# How much indium leaks past a blocked monolayer

Dear colleague,

The number of indium monolayers that your trimethylindium pulse deposits in a time $t$ is

$$
N(t)=\frac{ak}{a+k}\,t+\left(\frac{a}{a+k}\right)^2\left[1-e^{-(a+k)t}\right],
$$

where $a$ is the rate at which an open site is filled and $k$ is the rate at which a blocked site loses its alkyl groups. The law rests on the premises below. I derive it from the history of a single site, because that route also tells you how unevenly the indium is spread. After that I show how to read $a$ and $k$ from a series of pulse lengths, and what an incomplete reset between pulses does.

## 1. Premises and conventions

**Sites and monolayers.** Divide the surface into equal sites, one for each metal position in a monolayer. One monolayer means one indium atom per site. Thus $N$ is a count of indium atoms divided by the number of sites, and it stays defined when some sites hold two atoms and others none.

**Two states.** At each moment a site is either open or blocked. A deposition event adds one indium atom to an open site and leaves that site blocked by the alkyl groups that arrive with the atom. I treat those groups as one blocking unit, which leaves in one event.

**Filling.** An open site receives an indium atom in a short time $dt$ with probability $a\,dt$. The rate $a>0$ is constant during the pulse, so the precursor supply at the surface and the temperature are held constant.

**Reopening.** A blocked site loses its blocking unit in $dt$ with probability $k\,dt$, with constant $k>0$. The indium atom stays behind.

**Continued deposition.** A reopened site accepts a further indium atom at the same rate $a$. This premise is what permits leakage. Indium neither desorbs nor moves from site to site.

**Start and independence.** At $t=0$ every site is open and holds no indium from this pulse. The sites act independently of one another.

Write $\lambda=a+k$ and $\theta_\infty=a/\lambda$. Both $a$ and $k$ are rates per site, with the unit of inverse time, so $\lambda t$ and $\theta_\infty$ are pure numbers.

## 2. From one site to two rate equations

Let $p_n(t)$ be the probability that a site is open and has received $n$ atoms, and let $q_n(t)$ be the probability that it is blocked and has received $n$ atoms. A blocked site has received at least one atom, so $q_0=0$. Counting what enters and leaves each state in $dt$ gives

$$
\dot p_n=-a\,p_n+k\,q_n\quad(n\ge 0),\qquad
\dot q_n=a\,p_{n-1}-k\,q_n\quad(n\ge 1),
$$

with $p_0(0)=1$ and all other probabilities zero at the start. Filling moves a site from $p_{n-1}$ to $q_n$. Reopening moves it from $q_n$ to $p_n$ and leaves $n$ unchanged.

I want to sum these equations over $n$, and this needs a word of justification. To hold $n$ atoms at time $t$, a site must have had $n$ depositions at ordered times between 0 and $t$. Each occurs at a conditional rate of at most $a$, and the ordered times fill a volume $t^n/n!$. Hence

$$
p_n+q_n\le\frac{(at)^n}{n!}.
$$

The sums of $p_n$, $q_n$, $np_n$ and $nq_n$, together with the sums of their time derivatives, therefore converge uniformly on every bounded time interval. They may be differentiated term by term.

The blocked fraction is $\theta=\sum_{n\ge1}q_n$, and the open fraction is $\sum_{n\ge0}p_n=1-\theta$. Summing the second equation over $n$ gives

$$
\dot\theta=a(1-\theta)-k\theta .
$$

The mean number of atoms per site is $N=\sum_n n(p_n+q_n)$. In its derivative the two reopening terms cancel, because reopening changes no atom count:

$$
\dot N=a\sum_{n\ge1}n\,p_{n-1}-a\sum_{n\ge0}n\,p_n
=a\sum_{n\ge0}\left[(n+1)-n\right]p_n=a(1-\theta).
$$

So indium arrives at rate $a$ on the open fraction, whatever the earlier history of the open sites. The bound above also makes the variance of the atom count finite. By the law of large numbers, the average over many independent sites then converges to $N$, which is the quantity a measurement averaged over a large area addresses.

## 3. Solving for the deposited amount

Move the terms in $\theta$ to the left and multiply by $e^{\lambda t}$:

$$
\frac{d}{dt}\left(e^{\lambda t}\theta\right)=a\,e^{\lambda t}.
$$

Integration from 0 to $t$ with $\theta(0)=0$ gives

$$
\theta(t)=\theta_\infty\left(1-e^{-\lambda t}\right),\qquad
1-\theta(t)=\frac{k+a\,e^{-\lambda t}}{\lambda}.
$$

The open fraction falls from 1 towards $k/\lambda$. It does not fall to zero, because reopening keeps supplying sites. Insert it into $\dot N=a(1-\theta)$ and integrate with $N(0)=0$:

$$
N(t)=\int_0^t\frac{ak+a^2e^{-\lambda t'}}{\lambda}\,dt'
=\frac{ak}{\lambda}\,t+\frac{a^2}{\lambda^2}\left(1-e^{-\lambda t}\right).
$$

This is the law stated at the top.

Two features of the curve follow at once. Its slope $a(1-\theta)$ exceeds $ak/\lambda$ at every finite time, so there is no plateau as long as $k>0$. And since $\theta$ rises throughout the pulse, the slope falls throughout the pulse. The curve bends over into a straight line of slope

$$
g=\frac{ak}{a+k}.
$$

In its reciprocal form, $1/g=1/a+1/k$, this says that each further atom on a site costs one mean wait for reopening and one mean wait for filling.

## 4. Why the second coefficient is a square

You may have expected the transient to contribute the steady blocked fraction $\theta_\infty$ itself. An inventory of blocking units shows where the second factor comes from.

Each deposition creates one blocking unit, and each reopening removes one. The units present at time $t$ are therefore the depositions minus the reopenings. Per site this reads

$$
N(t)=\theta(t)+R(t),\qquad R(t)=k\int_0^t\theta(t')\,dt'.
$$

With the solution for $\theta$,

$$
R(t)=k\theta_\infty t-\frac{k\theta_\infty}{\lambda}\left(1-e^{-\lambda t}\right).
$$

The linear term is $gt$, since $k\theta_\infty=ak/\lambda$. The reopenings start late, because the surface must first become blocked, and this delay subtracts the second term. Adding $\theta$ leaves the transient coefficient

$$
\theta_\infty-\frac{k}{\lambda}\theta_\infty=\theta_\infty\left(1-\frac{k}{\lambda}\right)=\theta_\infty^2 .
$$

One factor is the stock of blocked sites. The other is the correction for the late start of reopening. The inventory thus returns the same $N(t)$ as the direct integration.

## 5. The leakage itself

A natural reference is a surface on which blocking is permanent. Letting $k\to0$ at fixed $t$ in the law gives

$$
N(t)\to1-e^{-at},
$$

which saturates at one monolayer. I define the leakage $L$ as the excess over this reference at the same $a$ and $t$:

$$
L(t)=N(t)-\left(1-e^{-at}\right).
$$

The single-site description gives $L$ a direct meaning. The equation for $p_0$ is $\dot p_0=-ap_0$, so $p_0=e^{-at}$ is the fraction of sites that have received no atom at all. Then

$$
\sum_{n\ge1}(n-1)(p_n+q_n)=N-(1-p_0)=L .
$$

The leakage is therefore the mean number of atoms per site beyond the first. Every term of the sum is non-negative, so $L\ge0$.

**Short pulses.** Expand the law in powers of $t$:

$$
N=at-\frac{a^2t^2}{2}+\frac{a^2(a+k)t^3}{6}+O(t^4).
$$

The reference has the expansion $at-a^2t^2/2+a^3t^3/6+O(t^4)$. Subtraction gives

$$
L(t)=\frac{a^2k}{6}\,t^3+O(t^4).
$$

The third power counts the three events that a second atom needs: filling, reopening and filling again.

**Fast filling.** Let $a\to\infty$ at fixed $t>0$ and fixed $k$. Then $g\to k$, $\theta_\infty\to1$ and the exponential vanishes, so

$$
N(t)\to1+kt .
$$

In this limit the first layer is complete at once, and each reopening is followed immediately by another atom.

**A mean of one monolayer.** Since $N$ rises steadily from zero without bound, there is one time $t_1$ at which $N(t_1)=1$. The definition of $L$ then gives

$$
L(t_1)=e^{-at_1}.
$$

At this pulse length the surplus atoms on multiply filled sites equal in number the sites still empty. A measured dose of one monolayer therefore does not establish a uniform monolayer. Under these premises it contains bare sites and, in equal number, atoms beyond the first on their sites.

## 6. Reading the two rates from your pulse series

Suppose you measure $N$ for several pulse lengths at fixed precursor supply and temperature. At long times the data follow the line

$$
N_{\rm line}(t)=gt+b,\qquad b=\theta_\infty^2 .
$$

The slope alone cannot tell $a$ from $k$, because $g$ is symmetric in the two. The intercept separates them. From $\sqrt b=a/(a+k)$ we have $g=k\sqrt b$ and $1-\sqrt b=k/(a+k)$, hence

$$
k=\frac{g}{\sqrt b},\qquad a=\frac{g}{1-\sqrt b}.
$$

The premises require $0<b<1$. An intercept above 1 contradicts at least one of them, or the calibration of the monolayer.

You also need to know where the straight part begins. The law lies below its line by $\theta_\infty^2e^{-\lambda t}$. For a tolerance $\varepsilon$ with $0<\varepsilon<\theta_\infty^2$, this gap is smaller than $\varepsilon$ when

$$
t>t_\varepsilon=\frac{1}{\lambda}\ln\frac{\theta_\infty^2}{\varepsilon}.
$$

Points taken earlier make the fitted line too steep and its intercept too low, because the curve is steeper there than its asymptote.

## 7. If the surface is not fully reset

The law assumes that the pulse meets open sites. Suppose instead that a fraction $\theta_0$ is blocked at $t=0$ by units left from the previous cycle. The same rate equation now has the solution

$$
\theta(t)=\theta_\infty+(\theta_0-\theta_\infty)e^{-\lambda t},
$$

and integration of $a(1-\theta)$ gives the indium added by this pulse:

$$
N(t)=gt+\theta_\infty(\theta_\infty-\theta_0)\left(1-e^{-\lambda t}\right).
$$

Residual blocking lowers the dose by $\theta_\infty\theta_0(1-e^{-\lambda t})$. It leaves the long-time slope unchanged, so its signature in a pulse series is a reduced intercept.

For repeated cycles, let the steps between two pulses present a fresh set of sites, of which a fraction $r$ of those blocked at the end of the pulse remains blocked, with $0\le r<1$. Write $\eta=e^{-\lambda t}$ for pulses of length $t$. The starting coverage repeats from cycle to cycle when

$$
\theta_0=r\left[\theta_\infty(1-\eta)+\theta_0\eta\right],
\qquad\text{so}\qquad
\theta_0=\frac{r\,\theta_\infty(1-\eta)}{1-r\eta}.
$$

Any deviation from this value is multiplied by $r\eta<1$ in each cycle, so the sequence converges to it. Substitution gives the repeated dose

$$
N_{\rm cycle}=gt+\theta_\infty^2(1-\eta)\,\frac{1-r}{1-r\eta}.
$$

For $r=0$ this is the original law. If, in addition, the arsenic step turns every deposited indium atom into InAs, then $N_{\rm cycle}$ is also the growth per cycle in InAs monolayers.

An intercept read from such cycles is not $\theta_\infty^2$ but, at long pulse lengths, $(1-r)\theta_\infty^2$. The formulas for $a$ and $k$ in Section 6 therefore require $r=0$. You can test this condition by lengthening the reset step at fixed pulse length: if the dose rises because more sites are cleared, then $r$ was not zero.

## 8. Numerical illustration: InAs from trimethylindium

Take a model of the indium half-cycle at 350 °C, or $T=$ 623.15 K, with all sites open at the start of each pulse. I assume a filling rate $a=$ 2 s⁻¹. For reopening I assume the activated form

$$
k=\nu\,e^{-E/(k_{\rm B}T)},
$$

with an assumed prefactor $\nu=$ 10¹³ s⁻¹ and an assumed barrier $E=$ 1.75 eV, both independent of temperature. The numbers below belong to this model and are not measured properties of InAs growth.

The reopening rate is $k=$ 0.0703 s⁻¹. It follows that $\theta_\infty=$ 0.966, the long-time slope is $g=$ 0.0679 monolayers per second, and the intercept is $b=$ 0.933. The law then gives:

| Pulse length (s) | Blocked fraction $\theta$ | Deposited monolayers $N$ | Leakage $L$ |
|---|---|---|---|
| 1 | 0.844 | 0.883 | 0.0188 |
| 2 | 0.951 | 1.05 | 0.0725 |
| 5 | 0.966 | 1.27 | 0.273 |
| 10 | 0.966 | 1.61 | 0.612 |

The mean dose reaches one monolayer at $t_1=$ 1.54 s. At that moment a fraction 0.0455 of the sites is still bare, and the same number of atoms per site sits beyond the first.

For a tolerance of $\varepsilon=$ 0.01 monolayer, the straight part begins at $t_\varepsilon=$ 2.19 s. The last two rows of the table lie beyond it. The line through them has a slope of 0.0679 s⁻¹ and an intercept of 0.933, and the formulas of Section 6 return $a=$ 2.00 s⁻¹ and $k=$ 0.0703 s⁻¹ from these two points.

How does the deposited amount part from the permanent-blocking curve and join its long-time line? The plot shows $N(t)$ with both references, at fixed $a=$ 2 s⁻¹ and, for $N$ and its line, $k=$ 0.0703 s⁻¹. The vertical distance from the permanent-blocking curve up to $N$ is the leakage $L$, which keeps growing with pulse length, while beyond $t_\varepsilon$ the law and its line are within 0.01 monolayer of each other.

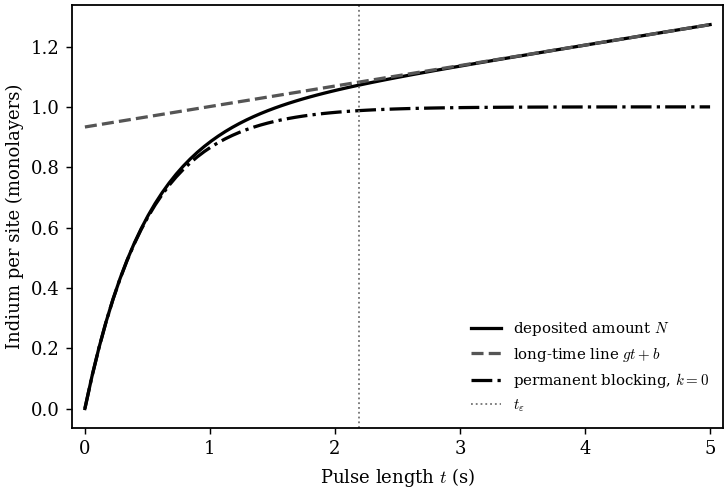

Temperature enters the model through $k$ when $a$ is held fixed. Since $\ln g=\ln a+\ln k-\ln(a+k)$, the derivative of $\ln g$ with respect to $\ln k$ is $1-k/(a+k)=\theta_\infty$. Therefore

$$
\frac{d\ln g}{dT}=\theta_\infty\frac{E}{k_{\rm B}T^2},
$$

which equals 0.0505 K⁻¹ here. This is the fractional change of the long-time leakage slope per kelvin. For the 5 s pulse, the model deposits 1.27 monolayers, of which 0.273 is leakage.